\section{Kinoshita--Lee--Nauenberg cancellation in lepton-pair production}

\subsection{Premises and conventions}

An unpolarised electron and positron annihilate through one virtual photon of momentum $q$, with $q^2=s$, into a lepton $f$ of momentum $p_1$ and its antiparticle of momentum $p_2$. The lepton is distinct from the electron and has mass $m$ and charge $Q_fe$; the electron mass is set to zero. We compute the final-state correction of relative order $\alpha$, defined by the graphs in which one additional photon is emitted from the line of $f$, or is emitted and reabsorbed on it. Additional photons attached to the electron line and self-energy insertions in the annihilation photon lie outside this definition. The chosen graphs are gauge invariant by themselves, because the current of $f$ is conserved.

We use $\hbar=c=1$, the metric $(+,-,-,-)$, $\alpha=e^2/4\pi$, Feynman gauge and on-shell renormalisation. Energies and angles refer to the centre-of-mass frame. We abbreviate
\begin{equation}
a=\frac{\alpha Q_f^2}{\pi},\qquad r=\frac{m^2}{s},\qquad \beta=\sqrt{1-4r},\qquad L=\ln\frac{s}{m^2}.
\end{equation}
A photon mass $\lambda$ regulates the infrared divergence. A real photon is called soft if its momentum is below $k_0=x_0\sqrt s/2$, and hard otherwise. The limits are taken in the order $\lambda\to0$, $x_0\to0$, $r\to0$, and $\simeq$ denotes equality up to terms that vanish in this sequence.

The observables considered are invariant under rotations. The tensor formed from the final-state current and its conjugate, summed over spins and integrated over orientations, is then proportional to $q^\mu q^\nu-sg^{\mu\nu}$. Let $H$ be its contraction with $-g_{\mu\nu}$, with the coupling to the annihilation photon removed. The electron tensor, the photon propagator and the flux combine to give
\begin{equation}
d\sigma=\frac{e^4Q_f^2}{6s^2}\,H\,d\Phi,
\label{eq:kln-master}
\end{equation}
where $d\Phi$ is the invariant phase space. In lowest order $\int d\Phi_2=\beta/8\pi$ and
\begin{equation}
H_0=-\mathrm{Tr}\bigl[(\not\!p_1+m)\gamma^\mu(\not\!p_2-m)\gamma_\mu\bigr]=4s(1+2r),
\end{equation}
so that
\begin{equation}
\sigma_0=\frac{4\pi\alpha^2Q_f^2}{3s}\,\beta(1+2r).
\end{equation}
The corrected cross section is written $\sigma=\sigma_0[1+a(C_V+C_S+C_H)]$, with virtual, soft and hard contributions.

\subsection{The virtual correction}

Between $\bar u(p_1)$ and $v(p_2)$ the vertex has the form $F_1\gamma^\mu+F_2\,i\sigma^{\mu\nu}q_\nu/2m$, where $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$. Its one-loop part, with $+i0$ understood in each denominator, is
\begin{equation}
-ie^2Q_f^2\int\frac{d^4l}{(2\pi)^4}\,
\frac{\gamma^\nu(\not\!l+\not\!p_1+m)\gamma^\mu(\not\!l-\not\!p_2+m)\gamma_\nu}
{(l^2-\lambda^2)\,[(l+p_1)^2-m^2]\,[(l-p_2)^2-m^2]}.
\end{equation}
Combine the denominators with Feynman parameters $1-w$, $w\xi$ and $w(1-\xi)$, for which the measure is $2w\,dw\,d\xi$ on the unit square. The shift $l=\ell-w\xi p_1+w(1-\xi)p_2$ turns the denominator into $(\ell^2-\Delta)^3$, with
\begin{equation}
\Delta=w^2D+(1-w)\lambda^2,\qquad D=m^2-q^2\xi(1-\xi).
\end{equation}
Terms odd in $\ell$ integrate to zero, as does a term in $q^\mu$ that is odd under $\xi\to1-\xi$. The Dirac equation and the Gordon identity reduce the rest of the numerator to
\begin{equation}
\begin{gathered}
-2\Bigl[\bigl(N-\tfrac12\ell^2\bigr)\gamma^\mu+2m^2w(1-w)\,\frac{i\sigma^{\mu\nu}q_\nu}{2m}\Bigr],\\
N=(q^2-2m^2)(1-w)+w^2(2m^2-D).
\end{gathered}
\end{equation}
After Wick rotation the integral of $(\ell^2-\Delta)^{-3}$ over $d^4\ell/(2\pi)^4$ is $-i/(32\pi^2\Delta)$. With an extra factor $\ell^2$, and a Pauli--Villars photon of large mass $M$ subtracted, it is $(i/16\pi^2)\ln[(1-w)M^2/\Delta]$. By the Ward identity, the renormalisation of the external legs subtracts the value of the correction to $F_1$ at $q^2=0$. Hence
\begin{equation}
F_1-1=\frac a2\int_0^1\!d\xi\int_0^1\!w\,dw\Bigl[\ln\frac{(1-w)M^2}{\Delta}+\frac N\Delta\Bigr]-(\text{same at }q^2=0).
\end{equation}
For $\lambda\to0$ the photon mass survives in the single integral $\int_0^1 w\,dw/\Delta\simeq\ln(D/\lambda^2)/2D$, and
\begin{equation}
\int_0^1 w\,dw\,\frac N\Delta\simeq\frac{q^2-2m^2}{2D}\Bigl(\ln\frac D{\lambda^2}-2\Bigr)+\frac{m^2}{D}-\frac12 .
\end{equation}
At $q^2=0$ this equals $\frac52-\ln(m^2/\lambda^2)$. The subtraction removes $M$ and leaves
\begin{equation}
\begin{split}
F_1-1\simeq\frac a2\int_0^1 d\xi\Bigl[&\frac{q^2-2m^2}{2D}\Bigl(\ln\frac D{\lambda^2}-2\Bigr)+\frac{m^2}{D}\\
&-\frac12\ln\frac D{m^2}+\ln\frac{m^2}{\lambda^2}-3\Bigr].
\end{split}
\label{eq:kln-F1}
\end{equation}
In the same way $F_2=\frac a2\int_0^1d\xi\,m^2/D$.

Take first $q^2=-K^2$ with $K^2\gg m^2$, and put $L_K=\ln(K^2/m^2)$. Then $D=K^2(\xi+\xi_0)(1+\xi_0-\xi)$, where $\xi_0(1+\xi_0)=m^2/K^2$. Partial fractions and the symmetry $\xi\to1-\xi$ replace $K^2/D$ by $2/[(1+2\xi_0)(\xi+\xi_0)]$ under the integral. With $\int_0^1 d\xi\,\ln(1-\xi)/\xi=-\pi^2/6$ we obtain, for $\xi_0\to0$,
\begin{equation}
\begin{gathered}
\int_0^1\frac{K^2}{D}\,d\xi\simeq2L_K,\qquad \int_0^1\ln\frac D{m^2}\,d\xi\simeq L_K-2,\\
\int_0^1\frac{K^2}{D}\ln\frac D{m^2}\,d\xi\simeq2\int_0^1\frac{d\xi}{\xi+\xi_0}\Bigl[\ln\frac{\xi+\xi_0}{\xi_0}+\ln(1-\xi)\Bigr]\simeq L_K^2-\frac{\pi^2}{3}.
\end{gathered}
\end{equation}
Equation~\eqref{eq:kln-F1} becomes
\begin{equation}
F_1-1\simeq\frac a2\Bigl[-(L_K-1)\ln\frac{m^2}{\lambda^2}-\frac12L_K^2+\frac32L_K-2+\frac{\pi^2}{6}\Bigr].
\end{equation}
The physical point $q^2=s+i0$ is reached by the continuation $L_K\to L-i\pi$, which adds $\pi^2/2$ to the real part of the bracket. Interference with the lowest-order amplitude changes the cross section by the fraction $2\,\mathrm{Re}(F_1-1)+3\,\mathrm{Re}F_2/(1+2r)$. Since $F_2$ is of order $arL$, its term vanishes with $r$, and
\begin{equation}
C_V\simeq-(L-1)\ln\frac{m^2}{\lambda^2}-\frac12L^2+\frac32L-2+\frac{2\pi^2}{3}.
\label{eq:kln-CV}
\end{equation}

\subsection{Soft photons}

The emission of a photon with momentum $k=(\omega,\mathbf k)$ and polarisation index $\rho$ replaces the vertex $\gamma^\mu$, up to a phase, by $eQ_fA^{\rho\mu}$, where
\begin{equation}
A^{\rho\mu}=\gamma^\rho\,\frac{\not\!p_1+\not\!k+m}{2p_1\cdot k}\,\gamma^\mu
+\gamma^\mu\,\frac{m-\not\!p_2-\not\!k}{2p_2\cdot k}\,\gamma^\rho .
\label{eq:kln-amp}
\end{equation}
A term $\lambda^2$ has been dropped beside $2p_i\cdot k\ge2m\lambda$. For small $k$ the Dirac equation reduces this to $\gamma^\mu$ times $p_1^\rho/(p_1\cdot k)-p_2^\rho/(p_2\cdot k)$. That vector is orthogonal to $k$, so the polarisation sum can be made with $-g_{\rho\rho'}$:
\begin{equation}
C_S\simeq\int_{|\mathbf k|<k_0}\frac{d^3k}{4\pi\omega}
\Bigl[\frac{2p_1\cdot p_2}{(p_1\cdot k)(p_2\cdot k)}-\frac{m^2}{(p_1\cdot k)^2}-\frac{m^2}{(p_2\cdot k)^2}\Bigr].
\end{equation}
Write $p_{1,2}=\frac12\sqrt s\,(1,\pm\beta\mathbf n)$ with a unit vector $\mathbf n$. A Feynman parameter gives the first term the same form as the other two, with $\beta$ replaced by a velocity $b$ that is averaged over $-\beta<b<\beta$. All three terms therefore follow from one integral. After the angular integration, and with the photon speed $\tau=|\mathbf k|/\omega$ as variable, it is
\begin{equation}
\begin{split}
J(b)&=\int_{|\mathbf k|<k_0}\frac{d^3k}{4\pi\omega\,(\omega-b\,\mathbf n\cdot\mathbf k)^2}
=\int_0^{\tau_0}\frac{\tau^2\,d\tau}{(1-\tau^2)(1-b^2\tau^2)}\\
&\simeq\frac1{1-b^2}\Bigl[\ln\frac{2k_0}{\lambda}-\frac{\operatorname{artanh}b}{b}\Bigr].
\end{split}
\end{equation}
The last step uses partial fractions and $\operatorname{artanh}\tau_0=\operatorname{arsinh}(k_0/\lambda)\simeq\ln(2k_0/\lambda)$. With $b=\tanh\eta$ and $Y=\operatorname{artanh}\beta$,
\begin{equation}
\begin{split}
C_S&\simeq\frac{2(1+\beta^2)}{\beta}\int_0^\beta J(b)\,db-2(1-\beta^2)J(\beta)\\
&\simeq2\Bigl[\frac{1+\beta^2}{\beta}Y-1\Bigr]\ln\frac{2k_0}{\lambda}
-\frac{2(1+\beta^2)}{\beta}\int_0^Y\eta\coth\eta\,d\eta+\frac{2Y}{\beta}.
\end{split}
\label{eq:kln-softmass}
\end{equation}
For $r\to0$ we have $Y\simeq L/2$. The decomposition $\coth\eta=1+2/(e^{2\eta}-1)$ shows that the remaining integral is $L^2/8+\pi^2/12$ in this limit. Thus
\begin{equation}
C_S\simeq2(L-1)\ln\frac{2k_0}{\lambda}-\frac12L^2+L-\frac{\pi^2}{3}.
\end{equation}
Insert $2\ln(2k_0/\lambda)=2\ln x_0+L+\ln(m^2/\lambda^2)$ and add Eq.~\eqref{eq:kln-CV}:
\begin{equation}
C_V+C_S\simeq2(L-1)\ln x_0+\frac32L-2+\frac{\pi^2}{3}.
\label{eq:kln-VS}
\end{equation}
The photon mass and the terms in $L^2$ have cancelled. A single mass logarithm remains, with coefficient $2\ln x_0+\frac32$.

\subsection{Hard photons}

For hard photons we set $\lambda=0$ and define
\begin{equation}
y_i=\frac{2p_i\cdot k}{s},\qquad x=\frac{2\omega}{\sqrt s}=y_1+y_2,\qquad z=\frac{2E_1}{\sqrt s}=1-y_2,
\end{equation}
where $E_1$ is the energy of the lepton. The three-body phase space, integrated over orientations, is $d\Phi_3=s\,dy_1dy_2/(128\pi^3)$. The contracted tensor is $H=e^2Q_f^2T$ with
\begin{equation}
T=\mathrm{Tr}\bigl[(\not\!p_1+m)A^{\rho\mu}(\not\!p_2-m)\bar A_{\rho\mu}\bigr],\qquad \bar A=\gamma^0A^\dagger\gamma^0 .
\end{equation}
The traces are reduced with the contraction identities of the Dirac matrices and $2p_1\cdot p_2=s(1-x-2r)$. The square of the first term of Eq.~\eqref{eq:kln-amp} and the sum of the two interference terms give, respectively,
\begin{equation}
T_1=8\Bigl[\frac{y_2}{y_1}-\frac{2r}{y_1}-\frac{2r(1+2r)}{y_1^2}\Bigr],\qquad
T_{12}=16\,\frac{1-4r^2-(1+r)x}{y_1y_2}.
\end{equation}
The square of the second term is $T_1$ with $y_1$ and $y_2$ exchanged. Calling the total $T=8(1+2r)W$, we find from Eq.~\eqref{eq:kln-master}
\begin{equation}
\begin{gathered}
\frac1{\sigma_0}\frac{d^2\sigma}{dy_1dy_2}=\frac{a}{2\beta}\,W,\\
W=\frac{2(1-x-2r)}{y_1y_2}-\frac{2r}{y_1^2}-\frac{2r}{y_2^2}+\frac1{1+2r}\Bigl(\frac{y_1}{y_2}+\frac{y_2}{y_1}\Bigr).
\end{gathered}
\label{eq:kln-W}
\end{equation}
Being a sum of squared moduli, $W$ is non-negative in the physical region. Setting $r=0$ at fixed $y_1,y_2$ increases it, and $y_1^2+y_2^2\le x^2\le2x$, so that
\begin{equation}
0\le W\le\frac{2}{y_1y_2}.
\label{eq:kln-bound}
\end{equation}

Put $y_1=xu$ and $y_2=x(1-u)$, whence $dy_1dy_2=x\,dx\,du$. The lepton pair has invariant mass squared $s(1-x)$. In its rest frame each lepton has speed $\beta'=\sqrt{1-4r/(1-x)}$, and $u=\frac12(1-\beta'\cos\theta^*)$, where $\theta^*$ is the angle between lepton and photon. The limits of $u$ are therefore $u_\pm=\frac12(1\pm\beta')$, with $u_+u_-=r/(1-x)$. Writing $\Lambda=\ln(u_+/u_-)$, we have between these limits
\begin{equation}
\int\frac{du}{u(1-u)}=2\Lambda,\qquad \int\frac{du}{u^2}=\frac{\beta'(1-x)}{r},\qquad \int\frac{u\,du}{1-u}=\Lambda-\beta'.
\end{equation}
The second integral is of order $1/r$, so the terms $2r/y_i^2$ in $W$ leave a finite contribution as $r\to0$. The photon spectrum is
\begin{equation}
\frac1{\sigma_0}\frac{d\sigma}{dx}=\frac a\beta\Bigl[\frac{2(1-x-2r)\Lambda-2(1-x)\beta'}{x}+\frac{x(\Lambda-\beta')}{1+2r}\Bigr].
\label{eq:kln-photonmass}
\end{equation}
As $x\to0$, $\Lambda\to2Y$, and the spectrum has the pole $2a[(1+\beta^2)Y/\beta-1]/x$. Its integral cancels the term in $\ln x_0$ of Eq.~\eqref{eq:kln-softmass} at every value of the mass, so the limit $x_0\to0$ of the sum exists before $r$ is taken to zero.

For $r\to0$ at fixed $x$ we have $\beta'\to1$ and $\Lambda\simeq L+\ln(1-x)$, which gives
\begin{equation}
\frac1{\sigma_0}\frac{d\sigma}{dx}\simeq a\,p(x)\bigl[L+\ln(1-x)-1\bigr],\qquad p(x)=\frac{1+(1-x)^2}{x}.
\label{eq:kln-photon}
\end{equation}
This expansion requires $1-x\gg r$. By Eq.~\eqref{eq:kln-bound} the interval $1-x<\sqrt r$ contributes at most a term of order $aL\sqrt r$, which vanishes in the limit. Since $p(x)=2/x-2+x$,
\begin{equation}
\int_{x_0}^1p(x)\,dx\simeq-2\ln x_0-\frac32,\qquad
\int_0^1p(x)\ln(1-x)\,dx=\frac54-\frac{\pi^2}{3},
\label{eq:kln-ints}
\end{equation}
and therefore
\begin{equation}
C_H\simeq-(L-1)\Bigl(2\ln x_0+\frac32\Bigr)+\frac54-\frac{\pi^2}{3}.
\label{eq:kln-CH}
\end{equation}

\subsection{The cancellation}

In the sum of Eqs.~\eqref{eq:kln-VS} and \eqref{eq:kln-CH} the terms in $L$, in $\ln x_0$ and in $\pi^2$ cancel, leaving $-2+\frac32+\frac54=\frac34$. To first order in $\alpha$ the inclusive final-state correction thus has a finite limit as $m^2/s\to0$:
\begin{equation}
\sigma\simeq\sigma_0\Bigl(1+\frac{3\alpha Q_f^2}{4\pi}\Bigr).
\label{eq:kln-total}
\end{equation}
This is the Kinoshita--Lee--Nauenberg cancellation for lepton-pair production.

To see how the logarithm is distributed in the lepton energy, integrate Eq.~\eqref{eq:kln-W} at fixed $z$, with $0<z<1$. The condition $u_-\le u\le u_+$ is equivalent to $y_1y_2(1-x)\ge rx^2$, or
\begin{equation}
y_1(1-z)(z-y_1)\ge r\,(1-z+y_1)^2 .
\end{equation}
For small $r$ this confines $y_1$ between $r(1-z)/z$ and $z$. The term $2r/y_2^2$ and the other corrections in $r$ vanish after integration, except for $2r/y_1^2$, so the integrand can be taken as
\begin{equation}
W\to\frac{1+z^2}{(1-z)\,y_1}-\frac{2-y_1}{1-z}-\frac{2r}{y_1^2}.
\end{equation}
The second term integrates to $-(2z-z^2/2)/(1-z)$ and the third to $-2z/(1-z)$. Hence
\begin{equation}
\frac1{\sigma_0}\frac{d\sigma}{dz}\simeq\frac a2\Bigl[\frac{1+z^2}{1-z}\Bigl(L+\ln\frac{z^2}{1-z}\Bigr)-\frac{z(8-z)}{2(1-z)}\Bigr].
\label{eq:kln-lepton}
\end{equation}
The logarithm $L$ comes from the lower end of the $y_1$ range, where the photon is parallel to the lepton.

The point $z=1$ is included by regarding the spectrum as a distribution. For a smooth weight $\varphi(z)$,
\begin{equation}
\int dz\,\varphi(z)\frac{d\sigma}{dz}=\varphi(1)\,\sigma+\int dz\,[\varphi(z)-\varphi(1)]\frac{d\sigma}{dz}.
\end{equation}
The first term is free of $L$ by Eq.~\eqref{eq:kln-total}. The lowest-order and virtual contributions lie at $z=1$ and drop out of the second term, and soft photons contribute to it an amount that vanishes with $x_0$. The factor $\varphi(z)-\varphi(1)$ removes the pole at $z=1$. By Eq.~\eqref{eq:kln-bound} the remaining integrand grows at most logarithmically, so Eq.~\eqref{eq:kln-lepton} can be used up to both end points. It follows that
\begin{equation}
\frac1{\sigma_0}\frac{d\sigma}{dz}\simeq\delta(1-z)+\frac{\alpha Q_f^2}{2\pi}\ln\frac{s}{m^2}\,P(z)+a\,R(z),\qquad
P(z)=\Bigl[\frac{1+z^2}{1-z}\Bigr]_+ ,
\end{equation}
where the distribution $R$ does not depend on $m$, and the plus prescription is defined by
\begin{equation}
\int_0^1\varphi(z)P(z)\,dz=\int_0^1[\varphi(z)-\varphi(1)]\,\frac{1+z^2}{1-z}\,dz .
\end{equation}
The absence of $L$ from the inclusive cross section is thus expressed by
\begin{equation}
\int_0^1P(z)\,dz=0 .
\end{equation}
By the first of Eqs.~\eqref{eq:kln-ints}, $P$ is the limit for $x_0\to0$ of $(1+z^2)/(1-z)$ on $z<1-x_0$ plus $(2\ln x_0+\frac32)\,\delta(1-z)$. The delta term accounts for half of the logarithm in Eq.~\eqref{eq:kln-VS}. The other half cancels against hard photons parallel to the antilepton, which leave $z=1$.

For $m=0$, a lepton of momentum $p$ and a lepton of momentum $zp$ accompanied by a photon of momentum $(1-z)p$ have the same total energy and momentum. A constant weight counts these degenerate states alike, and the logarithm cancels. The weight $\varphi=z$ distinguishes them, and Eq.~\eqref{eq:kln-lepton} gives, to first order in $a$, a mean energy fraction that retains the logarithm:
\begin{equation}
\langle z\rangle\simeq1-a\Bigl(\frac23L-\frac{11}{9}\Bigr).
\end{equation}

\subsection{The Sterman--Weinberg cone cross section}

Fix a half-angle $\delta<\pi/4$ and an energy fraction $\epsilon<\frac12$. We use the cone criterion in the following form. An event is a two-jet event if it has no photon, if the photon energy is below $\epsilon\sqrt s$, or if the photon lies within an angle $2\delta$ of the lepton or the antilepton, so that the two fit into one cone of half-angle $\delta$. In this convention the energy cut applies to the photon and not to the leptons. All other events are three-jet events, and the two cross sections obey $\sigma_2=\sigma-\sigma_3$.

If the lepton has speed $\beta_1$ and makes an angle $\theta$ with the photon, then $y_1=\frac12xz(1-\beta_1\cos\theta)$. For $\theta>2\delta$ this implies $y_1>xz\sin^2\delta$, and for $m=0$ the two conditions are equivalent. Substitute $y_1=xu$ and $z=1-x+xu$, and treat the antilepton in the same way. The three-jet events then lie in the region
\begin{equation}
x>2\epsilon,\qquad u_0<u<1-u_0,\qquad u_0=\frac{(1-x)\sin^2\delta}{1-x\sin^2\delta},
\end{equation}
and they fill it as $m\to0$. Here $(1-u_0)/u_0=\cot^2\delta/(1-x)$, so the bound \eqref{eq:kln-bound} is integrable over the region. By dominated convergence the limit $m\to0$ may be taken under the integral, where $xW\to p(x)/[u(1-u)]-2x$. The integration over $u$ gives $\sigma_3\simeq\sigma_0\,aB$, with
\begin{equation}
B=\int_{2\epsilon}^1dx\,\Bigl[p(x)\ln\frac{\cot^2\delta}{1-x}-x(1-2u_0)\Bigr].
\label{eq:kln-B}
\end{equation}
Together with Eq.~\eqref{eq:kln-total} this yields a two-jet cross section that is finite for $m\to0$ at fixed $\delta$ and $\epsilon$:
\begin{equation}
\sigma_2\simeq\sigma_0\Bigl[1+a\Bigl(\frac34-B\Bigr)\Bigr].
\label{eq:kln-two}
\end{equation}

For small $\delta$ and $\epsilon$ we have $\ln\cot^2\delta=-2\ln\delta+O(\delta^2)$ and $u_0=O(\delta^2)$, while Eqs.~\eqref{eq:kln-ints} apply with lower limit $2\epsilon$ up to terms of order $\epsilon$. The last term of Eq.~\eqref{eq:kln-B} tends to $-\frac12$. Up to terms of order $\epsilon\ln\delta$ and $\delta^2\ln\epsilon$, $B$ therefore equals
\begin{equation}
B_0=4\ln\delta\,\ln2\epsilon+3\ln\delta+\frac{\pi^2}{3}-\frac74,
\end{equation}
and to the same accuracy
\begin{equation}
\sigma_2=\sigma_0\Bigl[1-\frac{\alpha Q_f^2}{\pi}\Bigl(4\ln\delta\,\ln2\epsilon+3\ln\delta+\frac{\pi^2}{3}-\frac52\Bigr)\Bigr].
\label{eq:kln-SW}
\end{equation}

If instead every photon above $\epsilon\sqrt s$ is rejected, whatever its direction, the degenerate collinear states are not counted alike. Equations~\eqref{eq:kln-photon} and \eqref{eq:kln-total} give for this veto cross section
\begin{equation}
\sigma_{\mathrm{veto}}\simeq\sigma_0\Bigl\{1+\frac{3a}{4}-a\int_{2\epsilon}^1p(x)\bigl[L+\ln(1-x)-1\bigr]dx\Bigr\},
\label{eq:kln-veto}
\end{equation}
which is linear in $L$.

\subsection{Numerical illustration}

Take $Q_f=-1$, a half-angle $\delta=0.1$ rad and an energy fraction $\epsilon=0.05$. With $1/\alpha=137.036$ the expansion parameter is $a=0.002323$, and the inclusive correction in Eq.~\eqref{eq:kln-total} is 0.174 per cent. Numerical integration of Eq.~\eqref{eq:kln-B} gives $B=16.53$, so that $\sigma_3/\sigma_0=0.0384$ and, from Eq.~\eqref{eq:kln-two},
\begin{equation}
\frac{\sigma_2}{\sigma_0}=0.9633.
\end{equation}
To first order in $a$ the two-jet fraction is $\sigma_2/\sigma=1-aB=0.9616$. The form for small $\delta$ and $\epsilon$ gives $B_0=15.84$, which lies 4.2 per cent below $B$, and Eq.~\eqref{eq:kln-SW} gives $\sigma_2/\sigma_0=0.9649$.

With the same energy fraction and no cones, Eq.~\eqref{eq:kln-veto} gives $\sigma_{\mathrm{veto}}/\sigma_0=0.908$ for $\sqrt s/m=1000$ and $\sigma_{\mathrm{veto}}/\sigma_0=0.837$ for $\sqrt s/m=100000$. In the small-mass formulas, the photons above the energy cut that lie inside the cones add $0.056\,\sigma_0$ in the first case and $0.126\,\sigma_0$ in the second. They bring both cross sections to the mass-independent value $0.963\,\sigma_0$.

The veto cross section falls by $0.035\,\sigma_0$ for every decade in $\sqrt s/m$, while the inclusive and two-jet cross sections, which count the degenerate collinear states alike, stay constant. The figure shows the three in their small-mass forms, Eqs.~\eqref{eq:kln-veto}, \eqref{eq:kln-total} and \eqref{eq:kln-two}, for $Q_f=-1$, $\epsilon=0.05$ and $\delta=0.1$ rad. The widening gap between the two-jet and veto lines is the contribution of the photons above the energy cut that lie inside the cones.

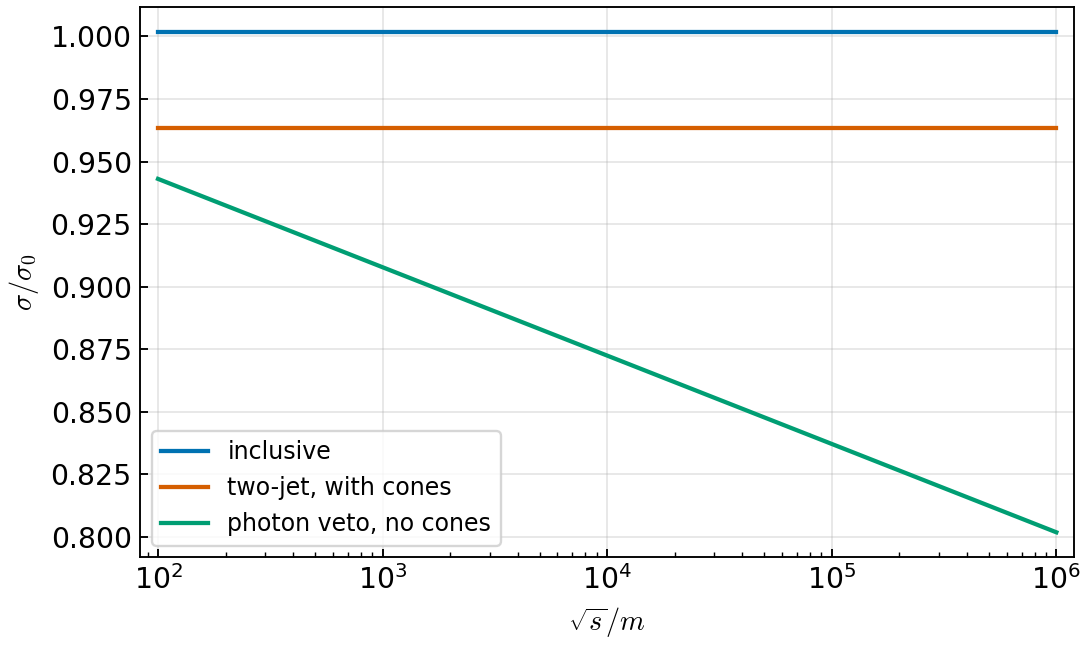

